\section*{Problem 1. The ligand count}

An ideal, gallium-terminated surface of Ga-polar $c$-plane GaN has one dangling bond on each surface Ga atom. Ligands H and NH$_2$ bind on top of single Ga atoms, and no other species is adsorbed. Find the fraction $f$ of Ga atoms that carry a ligand when every Ga--ligand bond holds two electrons and every remaining Ga dangling orbital is empty.

\subsection*{Solution}

A Ga atom shares its three valence electrons among four tetrahedral bonds, so its dangling orbital brings $3/4$ electron. Hydrogen brings one electron to its bond with Ga. The nitrogen atom of NH$_2$ has five valence electrons: two go into the N--H bonds, two form a lone pair, and one enters the bond with Ga. Both ligands therefore contribute one electron.

Per surface Ga atom, the supply is $3/4+f$ and the demand is $2f$. Hence
\begin{equation}
\frac34+f=2f,\qquad f=\frac34 .
\end{equation}
With coverages counted per surface Ga atom,
\begin{equation}
\theta_{\mathrm H}+\theta_{\mathrm{NH_2}}=\frac34 .
\label{eq:count}
\end{equation}
Replacing H by NH$_2$ leaves the electron count unchanged, so exchange can proceed at this fixed sum.

\section*{Problem 2. The weight of one exchange}

The surface exchanges ligands with an ideal gas through
\begin{equation}
\mathrm{Ga{-}H+NH_3\rightleftharpoons Ga{-}NH_2+H_2}.
\label{eq:reaction}
\end{equation}
Let $q_{\mathrm H}$ and $q_{\mathrm{NH_2}}$ be the partition functions of one bound ligand, including its binding energy, with all energies measured from a common zero. Find the factor $z$ by which one exchange multiplies the statistical weight of a given arrangement.

\subsection*{Solution}

The exchange replaces $q_{\mathrm H}$ by $q_{\mathrm{NH_2}}$. It also removes one NH$_3$ molecule from the gas and adds one H$_2$ molecule, which changes the free energy of the gas by $\mu_{\mathrm{H_2}}-\mu_{\mathrm{NH_3}}$. Thus
\begin{equation}
z=\frac{q_{\mathrm{NH_2}}}{q_{\mathrm H}}
\exp\!\left(\frac{\mu_{\mathrm{NH_3}}-\mu_{\mathrm{H_2}}}{k_{\mathrm B}T}\right).
\end{equation}
For ideal gases, $\mu_i=\mu_i^\circ(T)+k_{\mathrm B}T\ln(p_i/p^\circ)$. The standard pressure $p^\circ$ cancels, and
\begin{equation}
z=Kr,\qquad r=\frac{p_{\mathrm{NH_3}}}{p_{\mathrm{H_2}}},\qquad
K=\frac{q_{\mathrm{NH_2}}}{q_{\mathrm H}}
\exp\!\left(\frac{\mu^\circ_{\mathrm{NH_3}}-\mu^\circ_{\mathrm{H_2}}}{k_{\mathrm B}T}\right).
\label{eq:z}
\end{equation}
$K$ is the dimensionless equilibrium constant of reaction \eqref{eq:reaction}.

\section*{Problem 3. The exchange isotherm}

Take $M$ surface Ga atoms, with $M$ a multiple of four, and $L=3M/4$ ligands. Mixing is ideal: $q_{\mathrm H}$ and $q_{\mathrm{NH_2}}$ do not depend on the neighbours, and all arrangements of H, NH$_2$ and empty sites with the same composition have equal weight. Derive the mean amide coverage.

\subsection*{Solution}

With $n$ amide ligands, the number of arrangements is
\begin{equation}
W(n)=\frac{M!}{(M-L)!\,n!\,(L-n)!}
=\binom{M}{L}\binom{L}{n}.
\end{equation}
The first binomial coefficient does not depend on $n$ and cancels from averages. The remaining sum is
\begin{equation}
\Xi=\sum_{n=0}^{L}\binom{L}{n}z^n=(1+z)^L ,
\end{equation}
from which
\begin{equation}
\langle n\rangle=z\frac{d\ln\Xi}{dz}=\frac{Lz}{1+z}.
\end{equation}
Division by $M$ and insertion of $z=Kr$ give
\begin{equation}
\boxed{\theta_{\mathrm{NH_2}}=\frac34\,\frac{Kr}{1+Kr}},
\qquad
\theta_{\mathrm H}=\frac34\,\frac{1}{1+Kr}.
\label{eq:isotherm}
\end{equation}
The two coverages add to $3/4$, as equation \eqref{eq:count} requires. Their quotient is $\theta_{\mathrm{NH_2}}/\theta_{\mathrm H}=Kr$, the mass-action law for the exchange. At $Kr=1$ each coverage is $3/8$.

\section*{Problem 4. Response to gas and temperature}

Let the standard enthalpy $\Delta h$ and entropy $\Delta s$ per exchange be independent of temperature. Find the responses of $\theta_{\mathrm{NH_2}}$ to $\ln r$ and to $T$, and the temperature $T_x$ at which amide makes up the fraction $x$ of all ligands.

\subsection*{Solution}

The equilibrium constant obeys
\begin{equation}
\ln K=-\frac{\Delta h}{k_{\mathrm B}T}+\frac{\Delta s}{k_{\mathrm B}}.
\label{eq:K}
\end{equation}
Differentiating equation \eqref{eq:isotherm} with respect to $\ln z$ gives
\begin{equation}
\frac{d\theta_{\mathrm{NH_2}}}{d\ln z}
=\frac34\frac{z}{(1+z)^2}
=\frac43\,\theta_{\mathrm{NH_2}}\theta_{\mathrm H}.
\end{equation}
At fixed $T$, $d\ln z=d\ln r$, so this is the response to $\ln r$. Since the sum of the coverages is fixed, their product is largest when they are equal, and the largest response is $3/16$.

At fixed $r$, equation \eqref{eq:K} gives $d\ln z/dT=\Delta h/(k_{\mathrm B}T^2)$. Therefore
\begin{equation}
\left(\frac{\partial\theta_{\mathrm{NH_2}}}{\partial T}\right)_r
=\frac43\,\theta_{\mathrm{NH_2}}\theta_{\mathrm H}
\frac{\Delta h}{k_{\mathrm B}T^2}.
\label{eq:slope}
\end{equation}
For an exothermic exchange, $\Delta h<0$, cooling at fixed $r$ raises the amide coverage.

The amide fraction is $x=Kr/(1+Kr)$, hence $Kr=x/(1-x)$. Taking the logarithm and solving for temperature yields
\begin{equation}
T_x=\frac{\Delta h}{\Delta s+k_{\mathrm B}\ln[r(1-x)/x]},
\label{eq:Tx}
\end{equation}
provided that the quotient is positive.

\section*{Problem 5. The gas ratio under ammonia}

The feed contains $\eta$ moles of H$_2$ per mole of NH$_3$; any other feed gas is N$_2$. A fraction $a$ of the ammonia decomposes by $2\mathrm{NH_3}\rightarrow\mathrm{N_2}+3\mathrm{H_2}$ before the gas reaches the surface. Ligand exchange does not change the gas composition. Find $r$.

\subsection*{Solution}

Per mole of ammonia fed, $1-a$ moles remain and $3a/2$ moles of H$_2$ form. In an ideal gas mixture the ratio of partial pressures equals the ratio of amounts, so
\begin{equation}
r=\frac{1-a}{\eta+3a/2}.
\label{eq:r}
\end{equation}
Nitrogen does not appear in reaction \eqref{eq:reaction}, and it cancels from $r$.

\section*{Problem 6. Cooling Ga-polar GaN under ammonia}

A model Ga-polar $c$-plane GaN surface cools from 1300 K to 600 K. Its exchange parameters are assumed: $\Delta h=-0.40$ eV and $\Delta s/k_{\mathrm B}=-5$. The decomposed ammonia fraction is also assumed, $a=0.1$, and stays constant during cooling. The exchange remains in equilibrium and the ligand count remains $3/4$. Compare feed A, with $\eta=1$, and feed B, with $\eta=0$. Find the coverages at 1300, 950 and 600 K, the temperatures of equal coverage, and the temperature at which amide reaches the fraction 0.9 of the ligands under feed A.

\subsection*{Solution}

Equation \eqref{eq:r} gives $r_{\mathrm A}=0.783$ and $r_{\mathrm B}=6$. At 950 K, equation \eqref{eq:K} gives $K=0.892$. Under feed A, $Kr_{\mathrm A}=0.698$, and equation \eqref{eq:isotherm} yields
\begin{equation}
\theta_{\mathrm{NH_2}}=\frac34\,\frac{Kr_{\mathrm A}}{1+Kr_{\mathrm A}}=0.308,
\qquad
\theta_{\mathrm H}=\frac34-\theta_{\mathrm{NH_2}}=0.442.
\end{equation}
The same steps give the other entries:

\begin{center}
\begin{tabular}{cccc}
\hline
$T$ (K) & $K$ & $\theta_{\mathrm{NH_2}}$, feed A & $\theta_{\mathrm{NH_2}}$, feed B\\
\hline
1300 & 0.239 & 0.118 & 0.442\\
950 & 0.892 & 0.308 & 0.632\\
600 & 15.4 & 0.693 & 0.742\\
\hline
\end{tabular}
\end{center}

In each row and for each feed, $\theta_{\mathrm H}$ is $3/4$ minus the listed amide coverage.

Equal coverage means $x=1/2$. Equation \eqref{eq:Tx} then gives
\begin{equation}
T_{1/2,\mathrm A}=885\ \mathrm K,\qquad
T_{1/2,\mathrm B}=1450\ \mathrm K .
\end{equation}
Under feed A this temperature lies inside the cooling interval: the surface starts with more hydride than amide and ends with more amide than hydride. Amide reaches the fraction 0.9 of the ligands at 624 K, before cooling ends.

Under feed B the temperature of equal coverage lies above the starting temperature. Because $\Delta h<0$, equation \eqref{eq:slope} makes the amide coverage rise throughout cooling, so amide is the majority ligand over the whole interval. Omitting H$_2$ from the feed thus moves the change of majority ligand to a higher temperature, while the total ligand coverage stays at $3/4$. These temperatures and coverages belong to the model with the assumed exchange parameters and decomposed fraction.

The amide coverage $\theta_{\mathrm{NH_2}}$ is plotted against temperature for feed A ($\eta=1$) and feed B ($\eta=0$), with $\Delta h=-0.40$ eV, $\Delta s/k_{\mathrm B}=-5$ and $a=0.1$ held fixed; the temperature axis extends above the starting temperature of 1300 K. Feed A crosses the line of equal coverage, $3/8$, during cooling, whereas feed B crosses it only above the starting temperature.

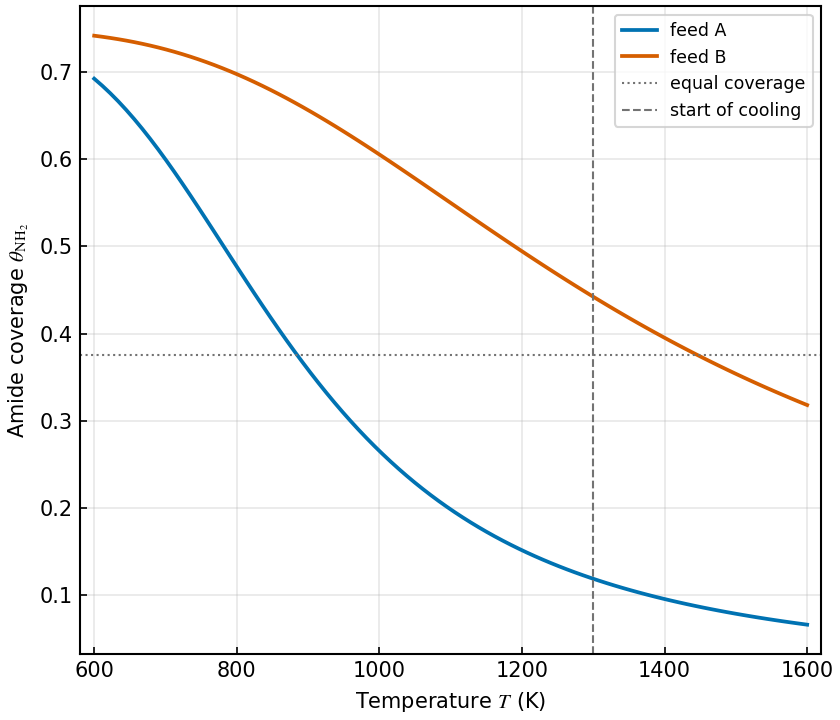

